# Appendix: Peel force at the package edge in board bending

**Model and conventions.** A package lies on top of a board, and solder joints connect the two. A strip of constant width is cut out along the bending direction $x$. Board and package are slender elastic beams with bending stiffnesses $D_1$ and $D_2$ for the full strip width, in N m². Their deflections $w_1(x)$ and $w_2(x)$ are small and count positive upward, from the board towards the package. A prime means $d/dx$.

The joints act as linear springs in the normal direction, in tension and in compression alike. Smeared along $x$ they have the normal stiffness $k$ per length, in N/m². They transmit no force along $x$, so neither beam carries an axial force and each bends about its own neutral plane. Loading is quasi-static.

The package begins at $x=0$ and extends to positive $x$; its edge is free. The board continues to negative $x$ and brings a bending moment $M$ to the package edge, without a transverse force. $M$ is positive when it bends the board away from the package, so that the package side of the board is convex. With internal moments $m_i=-D_iw_i''$, this is $m_1(0)=M$. The peel force per length $f$ is positive when the joints are in tension.

## Problem 1. One equation for the joint stretch

Find the differential equation obeyed by the stretch $u=w_2-w_1$ of the joints, and the length scale it contains.

**Solution.** The springs give
$$f=k\,u .$$
Stretched joints pull the board up and the package down. A beam under an upward load $q$ per length obeys $Dw''''=q$, hence
$$D_1w_1''''=f,\qquad D_2w_2''''=-f .$$
Dividing each equation by its stiffness and subtracting the first from the second gives
$$u''''=-\left(\frac1{D_1}+\frac1{D_2}\right)k\,u .$$
With the definition
$$p^4=\frac k4\left(\frac1{D_1}+\frac1{D_2}\right)$$
this becomes
$$u''''+4p^4u=0 .$$
Since $k/D$ has the unit m⁻⁴, $p$ is an inverse length. The two compliances $1/D_1$ and $1/D_2$ add, so the more flexible beam contributes the larger part of $p^4$.

## Problem 2. What the board moment does at the edge

Translate the loads at $x=0$ into conditions on $u$.

**Solution.** The package edge is free of moment and of transverse force:
$$w_2''(0)=0,\qquad w_2'''(0)=0 .$$
The board carries the moment $M$ and no transverse force there:
$$-D_1w_1''(0)=M,\qquad w_1'''(0)=0 .$$
Subtraction gives
$$u''(0)=\frac M{D_1},\qquad u'''(0)=0 .$$
The load thus enters as a mismatch of curvature: the board arrives with the curvature $M/D_1$, while the package edge is still straight. The joints have to remove this mismatch further in.

## Problem 3. The peel force at the edge

The package is long, which means here that $u$ tends to zero far from the edge. Find $u(x)$ and the peel force per length at $x=0$.

**Solution.** The trial function $e^{rx}$ requires $r^4=-4p^4$, so $r=p(\pm1\pm i)$ with all four sign combinations. Two of these roots belong to decaying functions, and
$$u=e^{-px}\left(A\cos px+B\sin px\right).$$
Because $(-1+i)^2=-2i$, two differentiations give
$$u''=2p^2e^{-px}\left(A\sin px-B\cos px\right),$$
and a third one, taken at the edge, gives
$$u'''(0)=2p^3(A+B).$$
The condition $u'''(0)=0$ requires $B=-A$. The condition on $u''(0)$ then reads $2p^2A=M/D_1$. Therefore
$$u(x)=\frac{M}{2p^2D_1}\,e^{-px}\left(\cos px-\sin px\right).$$
The edge value of the peel force is $f_0=k\,u(0)=kM/(2p^2D_1)$. The definition of $p$ can be solved for the joint stiffness,
$$k=\frac{4p^4D_1D_2}{D_1+D_2},$$
and insertion yields
$$\boxed{\,f_0=2p^2M\,\frac{D_2}{D_1+D_2}\,}$$
For positive $M$ the edge joints are in tension. Reversing the moment reverses the sign of $f$ everywhere.

## Problem 4. Is the edge value the peak, and what balances it?

Show that $|f|$ is largest at the edge. Then find the moment that the joints pass into the package.

**Solution.** With $z=px$ the profile is
$$\frac f{f_0}=e^{-z}(\cos z-\sin z),\qquad \frac{d}{dz}\frac f{f_0}=-2e^{-z}\cos z .$$
Inside the package the extrema lie at $z=\pi/2,\,3\pi/2,\dots$, where $\cos z=0$ and $|\sin z|=1$. The magnitude there is $e^{-z}$, which is at most $e^{-\pi/2}=0.208$. At $z=0$ the magnitude is 1, so the edge value is the peak.

The force changes sign first at $z=\pi/4$. The strongest compression follows at $z=\pi/2$ and amounts to the fraction $e^{-\pi/2}$ of the peak tension.

For the balance of forces, integrate from the edge inward:
$$\int_0^x f\,dx'=\frac{f_0}{p}\,e^{-px}\sin px .$$
This tends to zero for large $x$. The tension near the edge is balanced by compression behind it, and the two together form a couple.

The package moment obeys $m_2''=-D_2w_2''''=f$, with $m_2(0)=m_2'(0)=0$. A second integration gives
$$m_2(x)=\frac{f_0}{2p^2}\left[1-e^{-px}(\cos px+\sin px)\right].$$
Its limit far inside is
$$m_2(\infty)=\frac{f_0}{2p^2}=M\,\frac{D_2}{D_1+D_2}.$$
This is the share of $M$ that a package takes when it has the same curvature as the board. The boxed result can now be read directly: the peak peel force per length is $2p^2$ times the moment that has to pass from the board into the package.

## Problem 5. Prescribed moment or prescribed strain

Eliminate $p$ from the result. Compare a prescribed moment with a prescribed board curvature $\kappa=M/D_1$ outside the package. Then find the board thickness $h_1$ that gives the largest $f_0$ at a prescribed surface strain, for a homogeneous board.

**Solution.** From the definition of $p$,
$$2p^2=\sqrt{\frac{k(D_1+D_2)}{D_1D_2}},$$
and therefore
$$f_0=M\sqrt{\frac{k\,D_2}{D_1(D_1+D_2)}}=\kappa\sqrt{\frac{k\,D_1D_2}{D_1+D_2}} .$$
At fixed $M$ a stiffer board lowers the peel force. At fixed $\kappa$ it raises the peel force, because more moment is then needed to reach the same curvature. A stiffer package raises $f_0$ in both cases. The joint stiffness enters as $\sqrt k$.

A homogeneous board has its neutral plane at half thickness, so its surface strain is $\varepsilon=\kappa h_1/2$. With $\varepsilon$, $k$ and $D_2$ fixed,
$$f_0=\frac{2\varepsilon}{h_1}\sqrt{\frac{k\,D_1D_2}{D_1+D_2}},\qquad D_1\propto h_1^3 .$$
The logarithmic derivative is
$$\frac{d\ln f_0}{d\ln h_1}=-1+\frac32\,\frac{D_2}{D_1+D_2}.$$
It is positive for thin boards, negative for thick ones, and zero at
$$D_1=\frac{D_2}{2}.$$
This is the maximum. A strain reading alone therefore does not rank boards of different thickness: the same strain gives different peel forces, with the largest one where the board has half the bending stiffness of the package.

## Problem 6. How long is a long package?

A package of finite length $L$ receives the same moment $M$ at both edges. Find the factor by which the edge force differs from $f_0$.

**Solution.** Measure $y$ from the package centre. The solution of $u''''+4p^4u=0$ that is even in $y$ is
$$u=C_1\cosh py\cos py+C_2\sinh py\sin py .$$
Write $\theta=pL/2$. The condition $u'''=0$ at $y=L/2$ is
$$-C_1(\cosh\theta\sin\theta+\sinh\theta\cos\theta)+C_2(\sinh\theta\cos\theta-\cosh\theta\sin\theta)=0 .$$
It is met by
$$C_1=\lambda(\sinh\theta\cos\theta-\cosh\theta\sin\theta),\qquad C_2=\lambda(\cosh\theta\sin\theta+\sinh\theta\cos\theta).$$
The condition $u''=M/D_1$ reads
$$2p^2\left(C_2\cosh\theta\cos\theta-C_1\sinh\theta\sin\theta\right)=\frac M{D_1}.$$
After insertion the left side collapses to $p^2\lambda(\sinh2\theta+\sin2\theta)$, which fixes $\lambda$. The stretch at the edge is $\tfrac12\lambda(\sinh2\theta-\sin2\theta)$. Since $2\theta=pL$,
$$f_{\rm edge}=f_0\,\frac{\sinh pL-\sin pL}{\sinh pL+\sin pL}.$$
The relative deviation from $f_0$ has the magnitude
$$\frac{2|\sin pL|}{\sinh pL+\sin pL}\le\frac{2}{\sinh pL-1}\qquad(\sinh pL>1).$$
The bound falls exponentially with $pL$. A package is long when $L$ is several times $1/p$.

## Problem 7. From force per length to force per joint

The joints sit on a square grid of pitch $s$, and each has the normal stiffness $K$. The first joint lies at $x=s/2$. Find the force on it, first from the smeared profile and then for separate springs.

**Solution.** Take a strip one pitch wide. It holds one joint per length $s$, so $k=K/s$. The first joint collects the smeared force between $x=0$ and $x=s$. The integral of Problem 4 gives
$$F_{\rm s}=\frac{f_0}{p}\,e^{-a}\sin a,\qquad a=ps .$$

For separate springs, let $F_j$ be the force in joint $j$ at $x_j=(j-\tfrac12)s$, with $j=1,\dots,n$. Between the joints $u''''=0$. At each joint $u'''$ jumps by $-(1/D_1+1/D_2)F_j$. With the edge conditions of Problem 2,
$$u(x)=c_0+c_1x+\frac{Mx^2}{2D_1}-\frac16\left(\frac1{D_1}+\frac1{D_2}\right)\sum_{x_j<x}F_j(x-x_j)^3 .$$
The package is in equilibrium under the joint forces, which requires
$$\sum_jF_j=0,\qquad\sum_jF_jx_j=0 .$$
Now scale with $F_j=(KMs^2/D_1)\,g_j$ and $\xi_j=j-\tfrac12$. Because $k=K/s$, the definition of $p$ gives $Ks^3(1/D_1+1/D_2)=4a^4$. The spring law $F_i=Ku(x_i)$ turns into
$$g_i=\gamma_0+\gamma_1\xi_i+\frac{\xi_i^2}2-\frac{2a^4}{3}\sum_{j<i}g_j(\xi_i-\xi_j)^3,$$
$$\sum_jg_j=0,\qquad \sum_jg_j\xi_j=0 .$$
These are $n+2$ linear equations for the $n$ forces $g_j$ and the two constants $\gamma_0,\gamma_1$. For a given $n$ they contain the single parameter $a$. In the same scale the smeared estimate for the first joint is $g_{\rm s}=e^{-a}\sin a/(2a^3)$.

## Problem 8. A chip-scale package near a depanelling cut

A scored groove runs parallel to the edge of a chip-scale package. To break the panel, a bar applies a pure couple at the groove, uniform along it, while a fixture grips the board beyond the far edge of the package. Just before the groove parts, a strain gauge on the package side of the board, between groove and package, reads a tensile strain of 0.05 % along $x$.

The board is 0.8 mm thick and the package 0.5 mm. A row along $x$ has 12 joints at a pitch of 0.4 mm, and the package length is $L=12s$. The model system has an assumed Young's modulus of 20 GPa for the board and an assumed effective modulus of 30 GPa for the package, both treated as homogeneous. The assumed normal stiffness per joint is 1000 N/mm and stands for joint, pads and local laminate together.

Find the peak peel force per length, the force on the edge joint, and the gauge strain at which that joint reaches an assumed permitted tension of 0.3 N.

**Solution.** *Moment at the package edge.* No transverse load acts on the board between groove and package. The couple therefore reaches the package edge unchanged, whatever the distance from the cut. The tensile reading on the package side shows that the board bends away from the package, so $M$ is positive and the edge joints are pulled.

For a strip of width $s$ under uniaxial stress, $D_i=E_ish_i^3/12$, and the gauge gives
$$M=D_1\kappa=\frac{2D_1\varepsilon}{h_1}.$$

*Results of the smeared model.*

| Quantity | Value |
|---|---|
| Board stiffness $D_1$ | 341 N mm² |
| Package stiffness $D_2$ | 125 N mm² |
| Joint stiffness per length $k=K/s$ | 2500 N/mm² |
| Decay length $1/p$ | 0.619 mm |
| Strip moment $M$ | 0.427 N mm |
| Package share $D_2/(D_1+D_2)$ | 0.268 |
| Peak peel force per length $f_0$ | 0.598 N/mm |

The strip is one pitch wide, so $f_0$ is the force per length along one row of joints.

*Length check.* The couple is the same at both package edges, so Problem 6 applies. Here $pL=7.76$, and the factor on the edge force is 0.9983. The long-package result is used below for the smeared forces.

*Force per joint.* The parameter of Problem 7 is $a=ps=0.647$. Solving the linear equations for $n=12$ gives the second column; the third holds the smeared profile integrated over each joint's pitch.

| Joint from the edge | Separate springs, N | Smeared profile, N |
|---|---|---|
| 1 | 0.125 | 0.117 |
| 2 | −0.0204 | −0.0191 |
| 3 | −0.0509 | −0.0480 |

The first joint is in tension, and the second and third are in compression, as the sign change in Problem 4 requires. The separate springs give the larger edge force, by the factor 1.07. The value $F_1=0.125$ N is used for the limit.

*Permitted strain.* All equations are linear in $M$, and $M$ is proportional to $\varepsilon$. The edge joint reaches the permitted tension at
$$\varepsilon_{\max}=\varepsilon\,\frac{F_{\rm perm}}{F_1}=0.120\ \%.$$

*Effect of board thickness.* By Problem 5, the largest $f_0$ at a given strain occurs at $D_1=D_2/2$, which for equal strip widths means
$$h_1^*=h_2\left(\frac{E_2}{2E_1}\right)^{1/3}=0.454\ \text{mm}.$$
The board in this model is thicker than $h_1^*$. Making it thicker still, at the same gauge strain and with the same joints, lowers the peak peel force per length; thinning it towards $h_1^*$ raises it.

The board thickness $h_1$ is varied in the figure, which shows the long-package $f_0$ of the smeared model at a fixed gauge strain of 0.05 %, with $h_2=0.5$ mm, $s=0.4$ mm, $E_1=20$ GPa, $E_2=30$ GPa and $K=1000$ N/mm. The peel force rises up to $h_1^*$ and falls beyond it, so a board thinner than $h_1^*$ and a thicker one can have the same $f_0$ at the same strain.

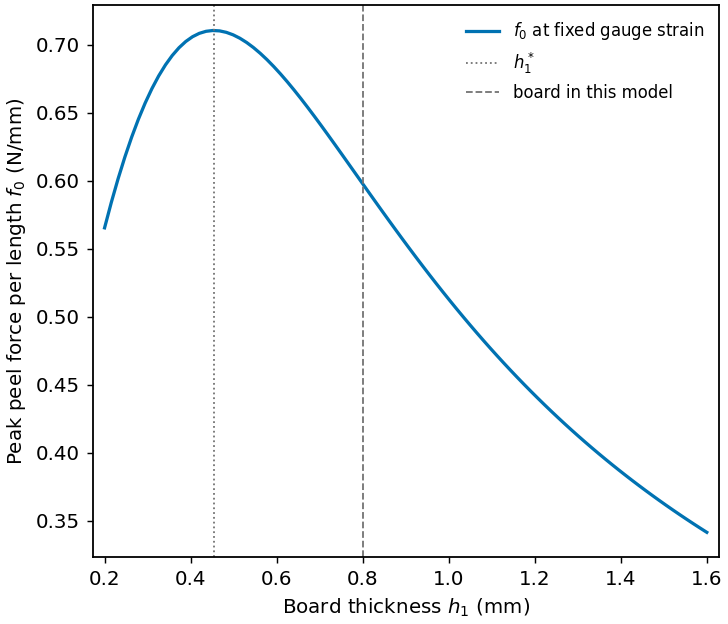

These forces and the strain limit belong to the model with its assumed moduli, joint stiffness and permitted tension. They hold for linear springs without shear coupling, for a couple that is uniform along the groove, and for quasi-static loading.